# The Boys–Handy projection equation for the correlator

## Premises and conventions

Hartree atomic units are used. The electron coordinates form one vector $x=(\mathbf r_1,\dots,\mathbf r_N)$ in $\mathbb R^{3N}$, and $\nabla$ is the gradient in this space, so $\nabla f\cdot\nabla h=\sum_i\nabla_i f\cdot\nabla_i h$. The Hamiltonian is

$$H=-\tfrac12\nabla^2+V(x),$$

with $V$ real, spin-free, multiplicative and symmetric in the electrons.

1. The reference $\Phi(x)$ is a real, normalised spatial amplitude for one fixed arrangement of spins. Its zeros form a set of measure zero.
2. The correlator $\tau(x;c)$ is real, symmetric and multiplicative, with real parameters $c=(c_1,\dots,c_m)$. Define $g_k=\partial\tau/\partial c_k$.
3. Let $S$ be the set where two electrons coincide or an electron sits on a nucleus. Off $S$ the functions $\Phi$, $\tau$ and $g_k$ are twice continuously differentiable. Everywhere they are locally Lipschitz, so their gradients are locally bounded.
4. All integrals below converge absolutely, and the flux of $g_k\Phi^2\nabla\tau$ and of $\Phi^2\nabla\tau$ through a large sphere tends to zero as its radius grows.

Averages and covariances are taken over the density $\Phi^2$:

$$\langle f\rangle=\int\Phi^2 f\,dx,\qquad \operatorname{cov}(f,h)=\langle fh\rangle-\langle f\rangle\langle h\rangle .$$

The local energy is $E_L=H\Phi/\Phi$. In an average it enters as $\Phi^2E_L=\Phi H\Phi$, which needs no division at a zero of $\Phi$.

The transcorrelated Hamiltonian is $H_{TC}=e^{-\tau}He^{\tau}$. The energy and the parameters are fixed by the projections

$$\langle\Phi|(H_{TC}-E)|\Phi\rangle=0,\qquad \langle\Phi|g_k(H_{TC}-E)|\Phi\rangle=0,\quad k=1,\dots,m. \tag{1}$$

The first equation defines $E$. The others determine $c$.

## Step 1: expand the transformed Hamiltonian

Off $S$, the product rule gives

$$\nabla(e^\tau\Phi)=e^\tau(\nabla\Phi+\Phi\nabla\tau).$$

Taking the divergence and multiplying by $e^{-\tau}$,

$$e^{-\tau}\nabla^2(e^\tau\Phi)=\nabla^2\Phi+2\nabla\tau\cdot\nabla\Phi+\left(\nabla^2\tau+|\nabla\tau|^2\right)\Phi .$$

The potential commutes with $e^\tau$. Therefore

$$H_{TC}\Phi=H\Phi-\tfrac12(\nabla^2\tau)\Phi-\nabla\tau\cdot\nabla\Phi-\tfrac12|\nabla\tau|^2\Phi . \tag{2}$$

## Step 2: remove the second derivative

Let $g$ be any of the $g_k$, or the constant 1. Multiply (2) by $g\Phi$ and integrate:

$$\langle\Phi|gH_{TC}|\Phi\rangle=\langle gE_L\rangle-K-\tfrac12\langle g|\nabla\tau|^2\rangle,$$

$$K=\int\left[\tfrac12 g\Phi^2\nabla^2\tau+g\Phi\,\nabla\Phi\cdot\nabla\tau\right]dx .$$

The divergence of the field $g\Phi^2\nabla\tau$ is

$$\nabla\cdot(g\Phi^2\nabla\tau)=g\Phi^2\nabla^2\tau+2g\Phi\,\nabla\Phi\cdot\nabla\tau+\Phi^2\nabla g\cdot\nabla\tau .$$

Half of its first two terms is the integrand of $K$. Hence

$$K=\tfrac12\int\nabla\cdot(g\Phi^2\nabla\tau)\,dx-\tfrac12\langle\nabla g\cdot\nabla\tau\rangle .$$

The first integral is zero. To see this, cut out a tube of radius $\varepsilon$ around $S$ and apply the divergence theorem outside it. The set $S$ is a union of planes of codimension 3, so the tube has surface area $O(\varepsilon^2)$ in any bounded region. The field is bounded there by premise 3, and the flux through the tube vanishes as $\varepsilon\to0$. The outer flux vanishes by premise 4. Thus $K=-\tfrac12\langle\nabla g\cdot\nabla\tau\rangle$ and

$$\langle\Phi|gH_{TC}|\Phi\rangle=\langle gE_L\rangle+\tfrac12\langle\nabla g\cdot\nabla\tau\rangle-\tfrac12\langle g|\nabla\tau|^2\rangle . \tag{3}$$

## Step 3: eliminate the energy

Put $g=1$ in (3). Its gradient is zero, so the first equation of (1) gives

$$E=\langle E_L\rangle-\tfrac12\langle|\nabla\tau|^2\rangle . \tag{4}$$

Now put $g=g_k$ in (3) and subtract $E\langle g_k\rangle$, with $E$ from (4). The products of averages combine with the averages of products into covariances:

$$\boxed{\operatorname{cov}(g_k,E_L)+\tfrac12\langle\nabla g_k\cdot\nabla\tau\rangle-\tfrac12\operatorname{cov}(g_k,|\nabla\tau|^2)=0} \tag{5}$$

This is the Boys–Handy projection equation for the correlator. It contains first derivatives of $\tau$ and no second ones. It holds for linear and nonlinear parameters, because no step used the way $\tau$ depends on $c$.

If $e^\tau\Phi$ is an eigenfunction of $H$, then $(H_{TC}-E)\Phi=0$ with $E$ its eigenvalue. Equation (5) then holds for every $g$ that meets the premises.

## Step 4: linear parameters

Let $\tau=\sum_l c_lg_l$ with functions $g_l$ independent of $c$. Define

$$b_k=\operatorname{cov}(g_k,E_L),\quad A_{kl}=\tfrac12\langle\nabla g_k\cdot\nabla g_l\rangle,\quad Q_{klm}=\tfrac12\operatorname{cov}(g_k,\nabla g_l\cdot\nabla g_m).$$

Substitution in (5) gives a system of quadratic equations:

$$b_k+\sum_lA_{kl}c_l-\sum_{lm}Q_{klm}c_lc_m=0 . \tag{6}$$

The matrix $A$ is symmetric. For a real vector $v$ and $G_v=\sum_kv_kg_k$,

$$v^TAv=\tfrac12\langle|\nabla G_v|^2\rangle\ge0,$$

so $A$ is positive semidefinite. If $v^TAv=0$, then $\nabla G_v=0$ almost everywhere, because the zeros of $\Phi$ have measure zero. A locally Lipschitz function on $\mathbb R^{3N}$ with this property is constant. Two consequences follow.

- If $1,g_1,\dots,g_m$ are linearly independent, $A$ is positive definite.
- If $A$ has a null vector $v$, then $v^Tb=\operatorname{cov}(G_v,E_L)=0$. The linear system $Ac=-b$ is therefore solvable even when $A$ is singular.

Equation (4) becomes $E=\langle E_L\rangle-c^TAc$, with gradient $-2Ac$ in parameter space. For positive definite $A$ this gradient is nonzero at every $c\neq0$. A nonzero solution of (6) is thus a projective solution and no stationary point of $E$.

## Step 5: lowest order

An order needs a small parameter. Let $H=H_0+\lambda W$, where $W$ is multiplicative, $H_0\Phi=E_0\Phi$, and $\Phi$ and the $g_k$ do not depend on $\lambda$. Then $E_L=E_0+\lambda W$. The constant $E_0$ drops out of the covariance, and

$$b_k=\lambda w_k,\qquad w_k=\operatorname{cov}(g_k,W).$$

At $\lambda=0$, equation (6) has the solution $c=0$, and the derivative of its left side with respect to $c$ is $A$ there. For positive definite $A$ the implicit function theorem gives one solution branch through this point:

$$c=-\lambda A^{-1}w+O(\lambda^2). \tag{7}$$

The quadratic term of (6) is $O(\lambda^2)$ on this branch. At lowest order the equation is therefore linear, $Ac=-b$, with the positive semidefinite matrix of Step 4. The energy is

$$E=E_0+\lambda\langle W\rangle-\lambda^2w^TA^{-1}w+O(\lambda^3). \tag{8}$$

The linear equation is also a minimum condition. By the expansion of Step 1 without the exponential,

$$(H_0-E_0)(\tau\Phi)=-\tfrac12(\nabla^2\tau)\Phi-\nabla\tau\cdot\nabla\Phi .$$

Multiply by $\tau\Phi$ and integrate. Step 2 with $g=\tau$ gives $\langle\tau\Phi|(H_0-E_0)|\tau\Phi\rangle=\tfrac12\langle|\nabla\tau|^2\rangle=c^TAc$. The Hylleraas functional for the first-order function $\tau\Phi$ is then

$$J(c)=\langle\tau\Phi|(H_0-E_0)|\tau\Phi\rangle+2\lambda\langle\tau\Phi|(W-\langle W\rangle)|\Phi\rangle=c^TAc+2\lambda c^Tw .$$

Its minimum lies at $c=-\lambda A^{-1}w$ and has the value $-\lambda^2w^TA^{-1}w$, the second-order term of (8).

## Illustration: Hooke atom at $\omega=1/2$

Two electrons in a singlet state move in a harmonic well:

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+\tfrac12\omega^2(r_1^2+r_2^2)+\frac1r,\qquad r=|\mathbf r_1-\mathbf r_2| .$$

**Reference.** Take the ground state of the well without repulsion, $\Phi\propto e^{-\omega(r_1^2+r_2^2)/2}$. Since $-\tfrac12\nabla_i^2\Phi=(\tfrac32\omega-\tfrac12\omega^2r_i^2)\Phi$, the local energy at $\omega=1/2$ is

$$E_L=\tfrac32+\frac1r .$$

With the centre of mass $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ one has $r_1^2+r_2^2=2R^2+r^2/2$. Integrating $\Phi^2$ over $\mathbf R$ and over the direction of $\mathbf r_1-\mathbf r_2$ leaves the normalised density

$$p(r)=\frac{r^2e^{-r^2/4}}{2\sqrt\pi},\qquad \left\langle\frac1r\right\rangle=\frac1{2\sqrt\pi}\int_0^\infty re^{-r^2/4}dr=\frac1{\sqrt\pi}.$$

**Eigenfunction for comparison.** For $\tau=\tau(r)$ the gradients on the two electrons are opposite and of size $|\tau'|$, so $|\nabla\tau|^2=2\tau'^2$. Also $\tfrac12\nabla^2\tau=\tau''+2\tau'/r$ and $\nabla\tau\cdot\nabla\Phi/\Phi=-\tfrac12r\tau'$. Equation (2) becomes

$$\frac{H_{TC}\Phi}{\Phi}=\frac32+\frac1r-\tau''-\frac{2\tau'}r+\frac{r\tau'}2-\tau'^2 .$$

For $\tau=\ln(1+r/2)$ one has $\tau'=1/(2+r)$ and $\tau''+\tau'^2=0$. The rest is

$$\frac32+\frac1r-\frac2{r(2+r)}+\frac r{2(2+r)}=\frac32+\frac{2r+r^2}{2r(2+r)}=2 .$$

Hence $(1+r/2)\Phi$ is an eigenfunction with energy $2\,E_h$, and its correlator has slope $1/2$ at $r=0$.

**One-parameter correlator.** Take

$$\tau=c\,u(r),\qquad u=\frac r{1+r/4},\qquad u'=\frac1{(1+r/4)^2}.$$

The coefficient $1/4$ is set by the expansion $\ln(1+r/2)=\tfrac12(r-r^2/4+\dots)$, which $\tfrac12u$ reproduces through second order in $r$. Since $u'(0)=1$, the parameter $c$ is the slope of $\tau$ at $r=0$.

With $|\nabla\tau|^2=2c^2u'^2$ and $g=u$, equation (5) reads

$$qc^2+ac-d=0,$$

$$a=\langle u'^2\rangle,\qquad d=-\operatorname{cov}(u,1/r),\qquad q=-\operatorname{cov}(u,u'^2).$$

All three coefficients are positive. For $d$ and $q$ this follows from

$$\operatorname{cov}(f,h)=\tfrac12\iint p(r)p(s)\,[f(r)-f(s)][h(r)-h(s)]\,dr\,ds,$$

because $u$ increases with $r$ while $1/r$ and $u'^2$ decrease. The quadratic thus has one positive and one negative root. If the repulsion is scaled to $\lambda/r$, then $d$ becomes $\lambda d$, and the positive root tends to zero with $\lambda$. It is the branch of Step 5:

$$c=\frac{-a+\sqrt{a^2+4qd}}{2q},\qquad c_{\rm lin}=\frac da .$$

By (4) the energy for either value is $E(c)=\tfrac32+1/\sqrt\pi-ac^2$.

**Numbers.** Quadrature over $p(r)$ gives $a=$ 0.2085, $d=$ 0.1270 and $q=$ 0.04847.

| Correlator | $c$ | $E$ in $E_h$ |
|---|---|---|
| none | 0 | 2.0642 |
| linear equation | 0.6088 | 1.9869 |
| full equation (5) | 0.5408 | 2.0032 |
| $\ln(1+r/2)$ | slope $1/2$ | 2 |

The linear equation overshoots: its energy lies below the eigenvalue. The quadratic term lowers $c$ towards the slope $1/2$ and brings the energy closer to $2\,E_h$, to a deviation of 3.19 $\mathrm{m}E_h$.

The linear equation is compared here with the full equation (5) as the repulsion $\lambda/r$ is switched on: the parameter $c$ from each is plotted against $\lambda$, with $\omega=1/2$ and the function $u(r)$ held fixed. Both start from zero with the same slope, and the full solution then bends below the straight line. At $\lambda=1$ they reach the tabulated values, 0.541 for the full equation and 0.609 for the linear one.

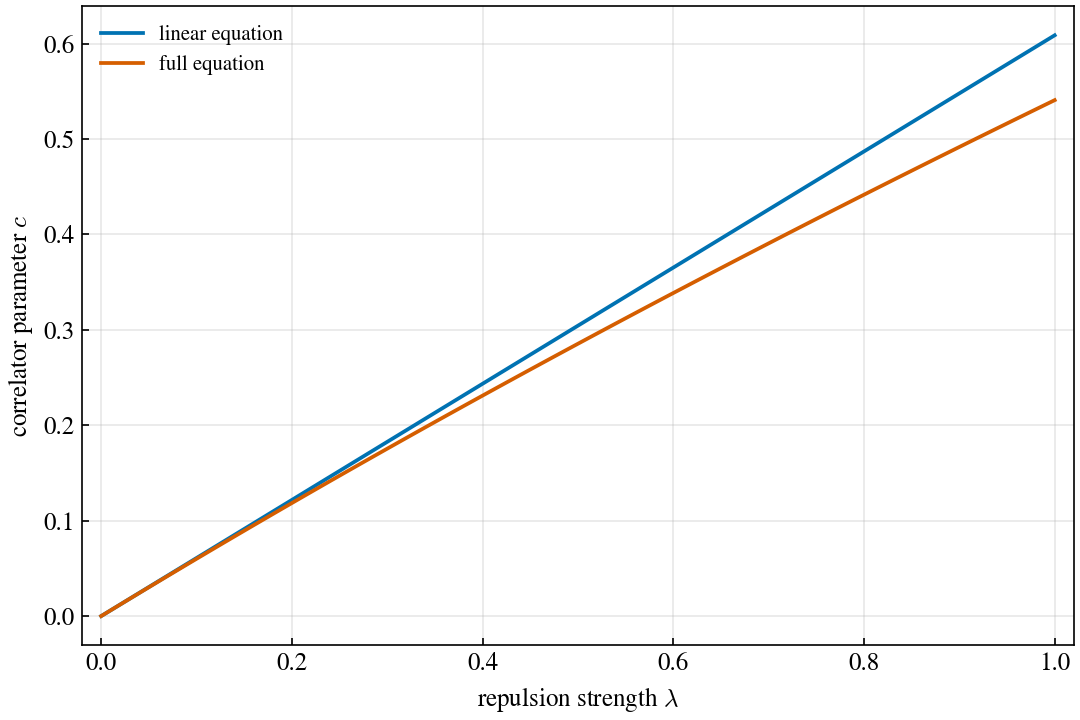

